Below threshold, source and drain add a potential to the body of a double-gate transistor. In this Laplace model, each symmetric mode decays as $e^{-ky}$ with distance $y$ along the channel. Relative permittivities are 11.5 (body) and 3.75 (insulator).

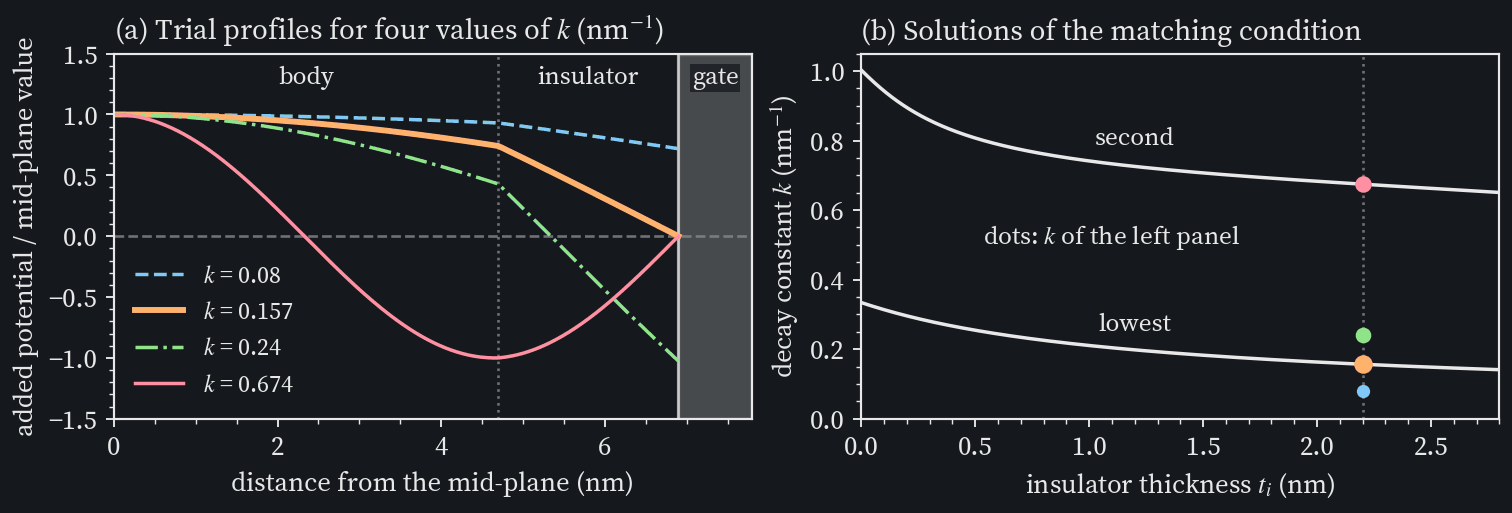

**1. Why must a mode exist between the blue and green trials?**

Compare their ends at the gate, where the added potential must vanish. They lie on opposite sides of zero, and the end value varies continuously with $k$, so some intermediate $k$ meets the condition.

**2. Why does one mode outlive the other along the channel?**

On the dotted line in (b), the white curves are about $0.52\ \mathrm{nm^{-1}}$ apart. The second mode therefore loses a factor $e$ relative to the lowest every $1/0.52 \approx 1.9$ nm.

**3. Why is the pink curve's kink at the interface almost invisible?**

Continuity of normal displacement multiplies the slope by $11.5/3.75 \approx 3.1$. Find where pink turns: the slope being multiplied is nearly zero.

**4. Could another insulator permittivity remove the pink mode?**

No. At $k=\pi/4.7=0.668\ \mathrm{nm^{-1}}$ the profile ends below zero at the gate; at $k=\pi/(2\times2.2)=0.714\ \mathrm{nm^{-1}}$, above it. Both signs hold for any positive permittivity ratio, so a solution stays trapped between.

The run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
